# Where does the nucleation rate peak?

A disordered phase held just below its melting temperature $T_m$ has little reason to crystallise. Far below $T_m$ its atoms have little chance to rearrange. This guide turns the competition into an equation for the temperature of the maximum, solves it in closed form, and applies it to a model of carbon-doped Ge$_2$Sb$_2$Te$_5$. At each **Pause**, write down your prediction before reading on.

## 1. Premises and conventions

Temperatures are absolute, and $x=T/T_m$ with $0<x<1$. The premises are:

1. **Nucleus.** Nucleation is homogeneous and isothermal. A nucleus is a sphere of radius $a$ with a sharp, isotropic interface of free energy $\sigma>0$ per area, independent of $T$ and $a$. Strain energy is set to zero.
2. **Driving force.** Let $g$ be the free energy of the disordered phase minus that of the crystal, per volume of crystal, so that $g>0$ favours the crystal. The corresponding enthalpy difference $H_v>0$ (the heat of fusion per volume) and entropy difference $S_v$ are constants.
3. **Rate.** The steady nucleation rate is
$$J=J_0\,K(T),\qquad K(T)=\exp\left(-\frac{E}{kT}\right)\exp\left(-\frac{\Delta G^*}{kT}\right).$$
Here $E>0$ is a constant mobility barrier and $\Delta G^*$ is the free energy of the critical nucleus.

The quantity maximised below is the exponential part $K$. If $J_0$ is independent of temperature, $J$ and $K$ peak at the same temperature.

## 2. The driving force

By premise 2, $g(T)=H_v-TS_v$. The two phases have equal free energy at $T_m$, so $g(T_m)=0$ and $S_v=H_v/T_m$. Therefore
$$g=H_v\left(1-\frac{T}{T_m}\right)=H_v(1-x).$$
The driving force is linear in the undercooling.

## 3. The critical nucleus

**Pause.** The interface costs energy in proportion to $a^2$, and the interior gains energy in proportion to $a^3$. Which term wins for small $a$, and what shape does the total have?

The cost wins for small $a$ and the gain wins for large $a$, so the total rises and then falls:
$$\Delta G(a)=4\pi a^2\sigma-\frac{4}{3}\pi a^3g.$$
Its derivative is
$$\frac{d\Delta G}{da}=8\pi a\sigma-4\pi a^2g=4\pi a(2\sigma-ag).$$
This is positive for $0<a<2\sigma/g$ and negative for $a>2\sigma/g$. The maximum is at $a^*=2\sigma/g$, and its height is
$$\Delta G^*=\frac{16\pi\sigma^3}{g^2}-\frac{32\pi\sigma^3}{3g^2}=\frac{16\pi\sigma^3}{3g^2}.$$

Insert the linear driving force and collect the constants in one energy $W$:
$$\Delta G^*=\frac{W}{(1-x)^2},\qquad W=\frac{16\pi\sigma^3}{3H_v^2}.$$
The nucleation barrier diverges as $x\to1$ and tends to $W$ as $x\to0$.

## 4. One function to minimise

Measure both energies in units of $kT_m$:
$$e=\frac{E}{kT_m},\qquad b=\frac{W}{kT_m}=\frac{16\pi\sigma^3}{3kT_mH_v^2}.$$
Since $kT=kT_m\,x$, the exponential part becomes $K=\exp[-F(x)]$ with
$$F(x)=\frac{e}{x}+\frac{b}{x(1-x)^2}.$$
The exponential function is increasing, so $K$ is largest where $F$ is smallest.

**Pause.** What happens to $F$ at the two ends of the interval $0<x<1$?

Both terms are positive. As $x\to0$ both grow without bound, and as $x\to1$ the second one does. Thus $K$ vanishes at both ends and has a maximum in between.

## 5. The peak condition

The derivative of the second term needs
$$\frac{d}{dx}\left[x(1-x)^2\right]=(1-x)^2-2x(1-x)=(1-x)(1-3x).$$
The rule for the derivative of a reciprocal then gives
$$F'(x)=-\frac{e}{x^2}-\frac{b(1-x)(1-3x)}{x^2(1-x)^4}
=\frac{b(3x-1)-e(1-x)^3}{x^2(1-x)^3}.$$
The denominator is positive on $0<x<1$, so $F'=0$ requires
$$\boxed{e(1-x)^3=b(3x-1)}$$

**Pause.** This is a cubic equation. Could it give two peaks?

Call the numerator $N(x)=b(3x-1)-e(1-x)^3$. Its derivative is
$$N'(x)=3b+3e(1-x)^2>0,$$
so $N$ increases throughout the interval. Moreover,
$$N(1/3)=-\frac{8e}{27}<0,\qquad N(1)=2b>0.$$
Hence there is one root $x_p$ in $0<x<1$, and it satisfies $1/3<x_p<1$. Below it $F$ falls, and above it $F$ rises. The root is therefore the minimum of $F$ and the single maximum of $K$.

## 6. Two limits

**Pause.** Remove the mobility barrier by letting $E\to0$ at fixed $b>0$. Does the peak slide down to absolute zero?

It stops at one third of the melting temperature. For $E>0$ the root exceeds $1/3$, so $1-x_p<2/3$, and the peak condition gives
$$0<3x_p-1=\frac{e}{b}(1-x_p)^3<\frac{8e}{27b}.$$
The right-hand side vanishes with $E$, which forces $x_p\to1/3$. The reason is visible in $F$: without $e$, the quantity to be minimised is $\Delta G^*/(kT)$. Its numerator stays finite on cooling, while its denominator $kT$ goes to zero.

In the opposite limit, $E\to\infty$ at fixed $b$, use $3x_p-1<2$. Then $(1-x_p)^3<2b/e\to0$, so $x_p\to1$. A high mobility barrier pushes the peak towards the melting temperature.

## 7. The root in closed form

Divide the peak condition by $e$ and define
$$\rho=\frac{b}{e}=\frac{W}{E}=\frac{16\pi\sigma^3}{3H_v^2E}.$$

**Pause.** Which quantity has dropped out of $\rho$, and what does that imply for $T_p=T_mx_p$?

The melting temperature has cancelled. The reduced peak temperature depends on the ratio of the two energies $W$ and $E$. At fixed $W$ and $E$, the peak temperature $T_p$ is proportional to $T_m$.

To find the root, put $y=1-x$. Then $3x-1=2-3y$, and the condition reads
$$y^3+3\rho y-2\rho=0.$$
Substitute $y=2\sqrt{\rho}\,\sinh\theta$ and use $4\sinh^3\theta+3\sinh\theta=\sinh3\theta$:
$$8\rho^{3/2}\sinh^3\theta+6\rho^{3/2}\sinh\theta=2\rho^{3/2}\sinh3\theta=2\rho.$$
Hence $\sinh3\theta=1/\sqrt{\rho}$, and
$$\boxed{\frac{T_p}{T_m}=x_p=1-2\sqrt{\rho}\,\sinh\left[\frac13\,\mathrm{arsinh}\frac{1}{\sqrt{\rho}}\right]}$$

As a check, let $\rho\to\infty$. Both the inverse hyperbolic sine and the hyperbolic sine then have small arguments and reduce to those arguments. The result is $x_p\to1-2/3=1/3$, as in Section 6.

The reduced peak temperature $x_p=T_p/T_m$ is plotted against the barrier ratio $\rho=W/E$, the only parameter in the closed form. The peak lies close to the melting temperature when the mobility barrier dominates (small $\rho$). It moves down as $\rho$ grows and levels off at the limit 1/3.

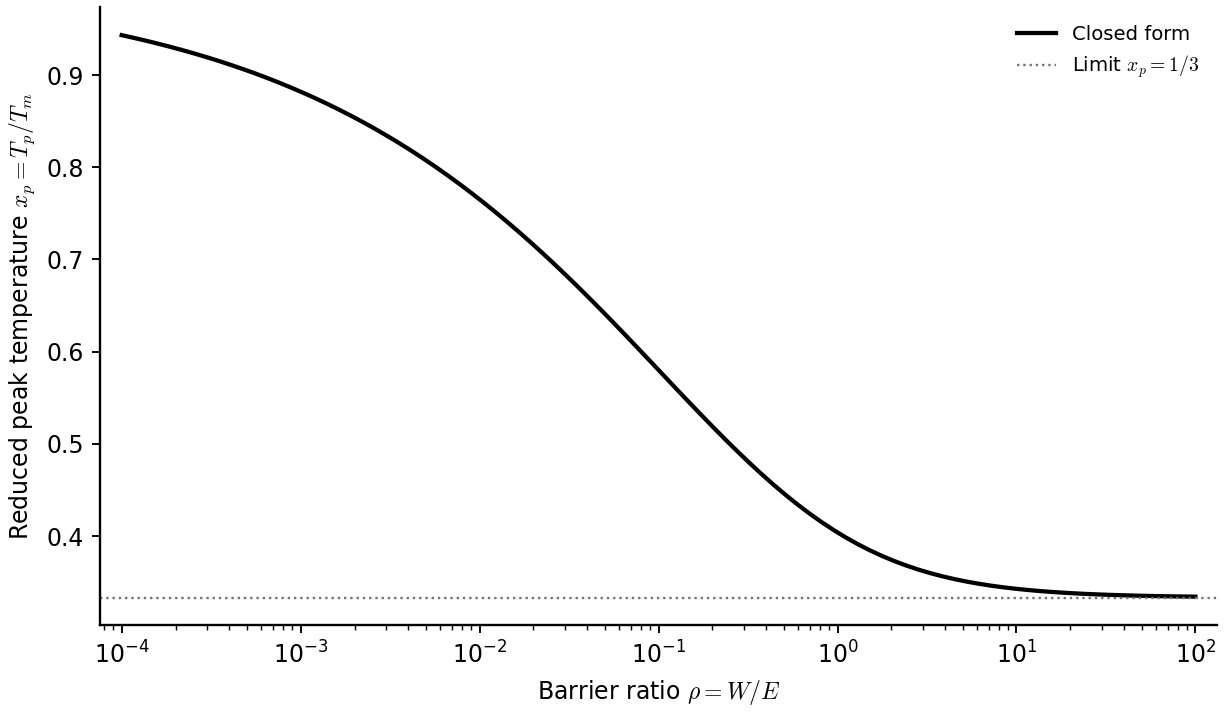

## 8. The same peak seen as an activation energy

The slope of an Arrhenius plot defines an apparent activation energy
$$A=-\frac{d\ln K}{d[1/(kT)]}.$$

**Pause.** What value must $A$ have at the peak?

It must be zero, since $\ln K$ is stationary there. To see how two positive barriers can give zero, write $\ln K=-(E+\Delta G^*)/(kT)$. With $\beta=1/(kT)$, one has $\beta\,d/d\beta=-T\,d/dT$, so
$$A=E+\Delta G^*-T\frac{d\Delta G^*}{dT}.$$
The last term follows from $\Delta G^*=W/(1-x)^2$:
$$T\frac{d\Delta G^*}{dT}=x\frac{d\Delta G^*}{dx}=\frac{2Wx}{(1-x)^3}.$$
Combining it with $\Delta G^*=W(1-x)/(1-x)^3$ gives
$$A=E-\frac{W(3x-1)}{(1-x)^3}.$$
Setting $A=0$ and dividing by $kT_m$ reproduces the boxed peak condition. It also fixes the ratio of the two barriers at the peak:
$$\frac{\Delta G^*(T_p)}{E}=\frac{1-x_p}{3x_p-1}.$$

## 9. What a raised mobility barrier does

Now increase $E$ while $\sigma$, $H_v$ and $T_m$ stay fixed.

**Pause.** If $E$ rises by one per cent, does $T_p$ also rise by one per cent, by more, or by less?

Differentiate the peak condition with respect to $e$ at fixed $b$:
$$(1-x_p)^3=\left[3b+3e(1-x_p)^2\right]\frac{dx_p}{de}.$$
Eliminate $b$ with $b=e(1-x_p)^3/(3x_p-1)$. The bracket becomes
$$\frac{3e(1-x_p)^2\left[(1-x_p)+(3x_p-1)\right]}{3x_p-1}=\frac{6e\,x_p(1-x_p)^2}{3x_p-1}.$$
Therefore
$$\frac{d\ln T_p}{d\ln E}=\frac{e}{x_p}\frac{dx_p}{de}=\frac{(1-x_p)(3x_p-1)}{6x_p^2}.$$
This is positive for $1/3<x_p<1$, so the peak moves up. It is also bounded, because
$$\frac16-\frac{(1-x_p)(3x_p-1)}{6x_p^2}=\frac{(1-2x_p)^2}{6x_p^2}\ge0.$$
The relative rise of $T_p$ is at most one sixth of a small relative rise of $E$. Integration from $E_1$ to a larger $E_2$ gives
$$1<\frac{T_{p,2}}{T_{p,1}}\le\left(\frac{E_2}{E_1}\right)^{1/6}.$$

The height of the peak changes too. Along the moving minimum,
$$\frac{d}{de}F(x_p(e),e)=F'(x_p)\frac{dx_p}{de}+\frac{1}{x_p}=\frac{1}{x_p},$$
because $F'(x_p)=0$. The minimum of $F$ rises with $e$, so the maximum of $K$ falls. Raising the mobility barrier thus makes the peak hotter and lower.

## 10. Illustration: a model of carbon-doped Ge$_2$Sb$_2$Te$_5$

The model represents carbon doping by a raised mobility barrier alone. All its parameters are assumed:

- melting temperature $T_m$ = 900 K;
- interface free energy $\sigma$ = 0.07 J/m²;
- heat of fusion per volume $H_v$ = 8 × 10⁸ J/m³;
- mobility barrier $E_1$ = 2.0 eV for the undoped reference and $E_2$ = 2.6 eV for the doped model.

The results below belong to this model. The first step is the energy $W=16\pi\sigma^3/(3H_v^2)$, which is 0.0560 eV, so that $b$ = 0.723.

**Pause.** The barrier $E$ is raised by a factor of 1.30. Use the sixth-root bound to limit the rise of $T_p$ before reading the table.

The bound allows $T_p$ to rise by a factor of at most 1.045. The closed form gives the peak temperatures, and the formulas for $\Delta G^*$ and $a^*=2\sigma/[H_v(1-x_p)]$ give the rest.

| Quantity | Reference | Raised barrier |
|---|---:|---:|
| $e=E/(kT_m)$ | 25.8 | 33.5 |
| $\rho=W/E$ | 0.0280 | 0.0216 |
| $x_p=T_p/T_m$ | 0.689 | 0.710 |
| $T_p$ (K) | 621 | 639 |
| $\Delta G^*(T_p)$ (eV) | 0.581 | 0.667 |
| $a^*(T_p)$ (nm) | 0.564 | 0.604 |

The peak moves up by 18.6 K, a factor of 1.030, which lies within the bound. The nucleation barrier at the peak grows as well, because the hotter peak has a smaller driving force.

The ratio of the peak heights is
$$\frac{K_2(T_{p,2})}{K_1(T_{p,1})}=\exp[F_1(x_{p,1})-F_2(x_{p,2})],$$
which is 1.59 × 10⁻⁵. If the temperature were held at the reference peak instead, the nucleation barrier would be unchanged and the ratio would be $\exp[-(E_2-E_1)/(kT_{p,1})]$, which is 1.34 × 10⁻⁵. Moving to the new peak recovers a factor of 1.19. With equal, temperature-independent $J_0$, these are also the ratios of the nucleation rates: in this model the raised mobility barrier shifts the maximum to 639 K and lowers it by a factor of 6.28 × 10⁴.